Dear colleague,

A focused beam that dissociates adsorbed tungsten hexacarbonyl on silicon can use no more molecules than the gas and the surrounding surface deliver. For a disc of radius a this limit is

R_max = πa² sJ + 2πa D_s n_e K₁(a/L) / [L K₀(a/L)].

Here K₀ and K₁ are modified Bessel functions of the second kind. The other symbols are defined below, and the limit is derived from the premises that follow.

PREMISES

1. The surface is flat and unbounded. The coverage n(r) counts intact adsorbed molecules per unit area, depends on the distance r from the beam axis, and is steady in time.

2. Molecules strike the surface at a uniform rate J per unit area. They stick with probability s on empty sites and not at all on occupied ones. With n_m adsorption sites per unit area, the adsorption rate is sJ(1 − n/n_m).

3. An adsorbed molecule desorbs at the rate 1/τ and diffuses with the constant coefficient D_s. The diffusive current per unit length is −D_s dn/dr, positive outwards.

4. The beam dissociates adsorbed molecules at the rate ν(r) per molecule. This rate is bounded and non-negative for r < a, and zero for r > a.

5. The fragments occupy no adsorption sites, and s, n_m, τ and D_s are the same inside and outside the disc. Dissociation of molecules in the gas is left out of the count.

STEP 1: THE BALANCE

Conservation of adsorbed molecules in a ring between r and r + dr gives

D_s (1/r) d/dr(r dn/dr) + sJ(1 − n/n_m) − n/τ − νn = 0.

Collect the two terms that are proportional to n and do not involve the beam:

κ = sJ/n_m + 1/τ,  n_e = sJ/κ.

Then sJ(1 − n/n_m) − n/τ = sJ − κn = κ(n_e − n). This net adsorption vanishes at n = n_e, so n_e is the coverage of the unirradiated surface. The balance becomes

D_s (1/r) d/dr(r dn/dr) + κ(n_e − n) − νn = 0.  (1)

STEP 2: THE SURFACE OUTSIDE THE DISC

For r > a we have ν = 0. Put u = n_e − n and L = √(D_s/κ). Equation (1) turns into

u″ + u′/r − u/L² = 0.

Its two independent solutions are I₀(r/L) and K₀(r/L), where I₀ is the modified Bessel function of the first kind. The coverage is bounded, whereas I₀ grows without limit, so the I₀ part is absent. If n_a denotes the coverage at the rim r = a, then

n(r) = n_e − (n_e − n_a) K₀(r/L)/K₀(a/L),  r ≥ a.  (2)

Because K₀′ = −K₁, the slope at the rim is

n′(a) = (n_e − n_a) g,  g = K₁(a/L) / [L K₀(a/L)].  (3)

The slope is continuous at r = a. A jump would require a finite loss on a circle of zero width, which a bounded ν cannot supply.

STEP 3: AN UPPER BOUND FOR ANY BEAM PROFILE

The number of molecules dissociated per unit time is R = ∫νn dA, taken over the disc. Multiply (1) by 2πr and integrate from 0 to a. The diffusion term integrates to 2πa D_s n′(a), since r n′ vanishes on the axis. With κn_e = sJ and equation (3),

R = πa² sJ − κ∫n dA + 2πa D_s (n_e − n_a) g.

Separate the terms that contain the coverage in the disc or at its rim:

R = R_max − κ∫n dA − 2πa D_s g n_a,  (4)

R_max = πa² sJ + 2πa D_s n_e g.  (5)

Both subtracted terms are non-negative because a coverage cannot be negative. Hence R ≤ R_max for every ν(r) allowed by premise 4. Equality would require an empty disc with an empty rim, which is the meaning of full depletion.

STEP 4: THE BOUND IS APPROACHED

It remains to show that a strong beam comes as close to R_max as desired. Take ν uniform over the disc, and define

ℓ = √(D_s/(κ + ν)),  n_i = sJ/(κ + ν).

The solution of (1) that is regular on the axis is

n(r) = n_i + (n_a − n_i) I₀(r/ℓ)/I₀(a/ℓ),  r ≤ a.  (6)

With I₀′ = I₁, its slope at the rim is (n_a − n_i)g_i, where g_i = I₁(a/ℓ)/[ℓ I₀(a/ℓ)]. Equating this to (3) yields

n_a = (n_i g_i + n_e g)/(g_i + g).  (7)

So n_a is a weighted mean of n_i and n_e, and n_i < n_a < n_e for ν > 0. Since I₀ increases with its argument, (6) then gives 0 < n ≤ n_a throughout the disc.

Now let ν → ∞. Then ℓ → 0 and n_i → 0. The ratio I₁/I₀ tends to 1 for large argument, so g_i → ∞, and (7) gives n_a → 0. The first subtracted term in (4) is at most κπa² n_a, and the second is proportional to n_a. Both vanish, and R → R_max. The limit (5) is therefore the least upper bound on the dissociation rate.

The same solution shows where the molecules are consumed. Integrating (6) over the disc, with ∫₀ᵃ r I₀(r/ℓ) dr = aℓ I₁(a/ℓ), gives

R = ν[πa² n_i + 2πa ℓ² (n_a − n_i) g_i].  (8)

As ν → ∞, νn_i → sJ, so the first part becomes the direct supply πa² sJ, spread evenly over the disc. In the second part νℓ² → D_s, while (n_a − n_i)g_i = (n_e − n_a)g → n_e g. This part becomes the diffusive supply. By (6) it is consumed in a rim layer whose decay length is ℓ, and this length shrinks to zero.

STEP 5: A SHORTER FORM AND A SECOND COUNT

From n_e = sJ/κ and L² = D_s/κ it follows that D_s n_e = sJL². Put x = a/L. Equation (5) becomes

R_max = πa² sJ [1 + 2K₁(x)/(xK₀(x))].

The recurrence K₂(x) = K₀(x) + 2K₁(x)/x reduces the bracket to one ratio:

R_max = πa² sJ K₂(a/L)/K₀(a/L).  (9)

The ratio K₂/K₀ is the factor by which surface diffusion multiplies the direct supply.

The diffusive term can also be counted without using the slope at the rim. Every molecule that enters the disc by diffusion must first have been adsorbed outside it, in excess of desorption. The net adsorption there is κ(n_e − n), so for an empty rim, n_a = 0, equation (2) gives

∫ₐ^∞ κn_e [K₀(r/L)/K₀(a/L)] 2πr dr = 2πa κn_e L K₁(a/L)/K₀(a/L).

Since κL = D_s/L, this equals the second term of (5).

STEP 6: LARGE AND SMALL DISCS

For a/L → ∞ the ratio K₁/K₀ tends to 1. The diffusive supply then approaches 2πaL sJ, which is the direct supply to a strip of width L along the rim.

For a/L → 0, xK₁(x) → 1 and K₀(x) + ln(x/2) + γ → 0, where γ is Euler's constant. The diffusive supply approaches, in the sense that the ratio tends to 1,

2πD_s n_e / ln(2e^(−γ) L/a).

At fixed L it depends on the radius through a logarithm, whereas the direct supply falls as a². Divided by the disc area, the total supply grows without limit as a → 0 within this continuum model.

ILLUSTRATION: TUNGSTEN HEXACARBONYL ON SILICON

Take a partial pressure P = 0.01 Pa of tungsten hexacarbonyl at the surface, a temperature T = 300 K, a molecular mass m = 351.9 amu and a disc radius a = 20 nm. The gas is ideal and has a Maxwell velocity distribution at T, so the Hertz–Knudsen law gives the impingement rate

J = P/√(2πmk_BT) = 81.1 nm⁻² s⁻¹,

with k_B the Boltzmann constant.

The surface parameters are assumed: s = 0.5, n_m = 2 nm⁻², τ = 50 ms and D_s = 10⁻⁸ cm²/s. The results below are those of this model surface. In order,

κ = sJ/n_m + 1/τ = 40.3 s⁻¹
n_e = sJ/κ = 1.01 nm⁻²
L = √(D_s/κ) = 158 nm
a/L = 0.127

The two parts of the supply and their sum are

direct: πa² sJ = 5.10 × 10⁴ molecules per second
diffusive: 2πa D_s n_e K₁(a/L)/[L K₀(a/L)] = 2.82 × 10⁶ molecules per second
total: R_max = 2.87 × 10⁶ molecules per second

The diffusive part is the larger one. The total is K₂(a/L)/K₀(a/L) = 56.4 times the direct supply.

The disc radius a is varied in the plot of R_max and its two parts, with P = 0.01 Pa, T = 300 K and the surface parameters held at the values above. The direct and diffusive supplies are equal at a = 376 nm; diffusion dominates for smaller discs and direct adsorption for larger ones. Towards small radii the diffusive supply falls only slowly, while the direct supply falls as a².

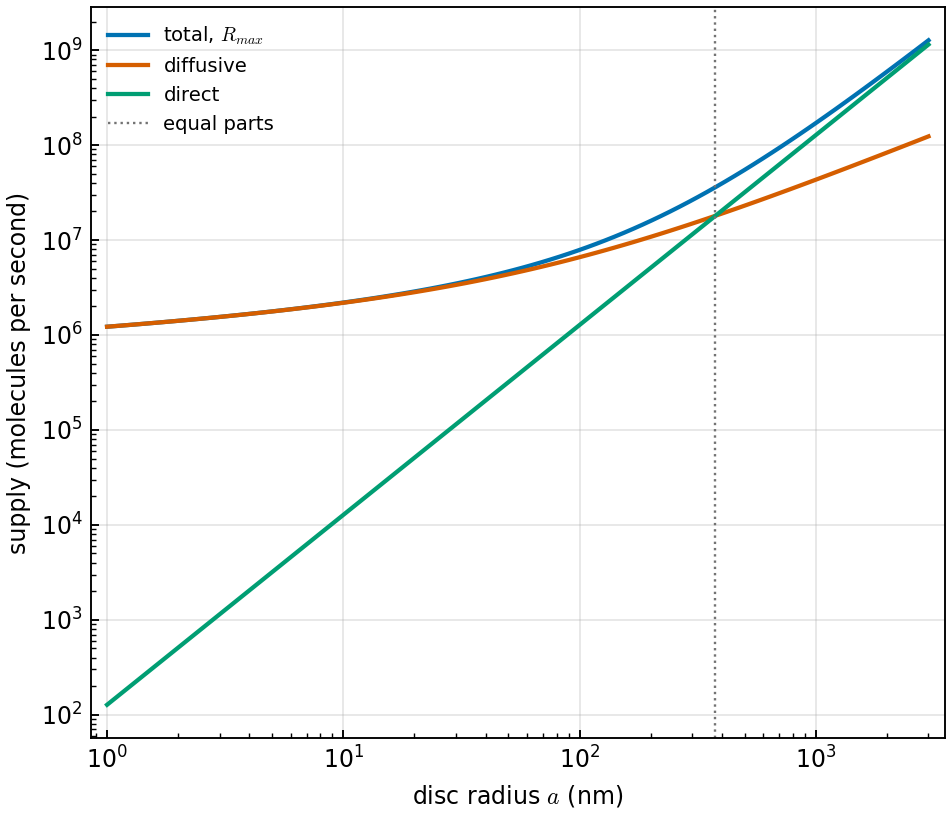

To see how near a finite beam comes to this limit, assume a uniform dissociation rate ν = 10⁵ s⁻¹. Then ℓ = 3.16 nm, and (7) leaves a rim coverage of 7.18 % of n_e. Equation (8) gives R = 2.67 × 10⁶ molecules per second, which is 92.9 % of R_max. A stronger beam on the same disc can gain at most the remaining 7.09 % of R_max.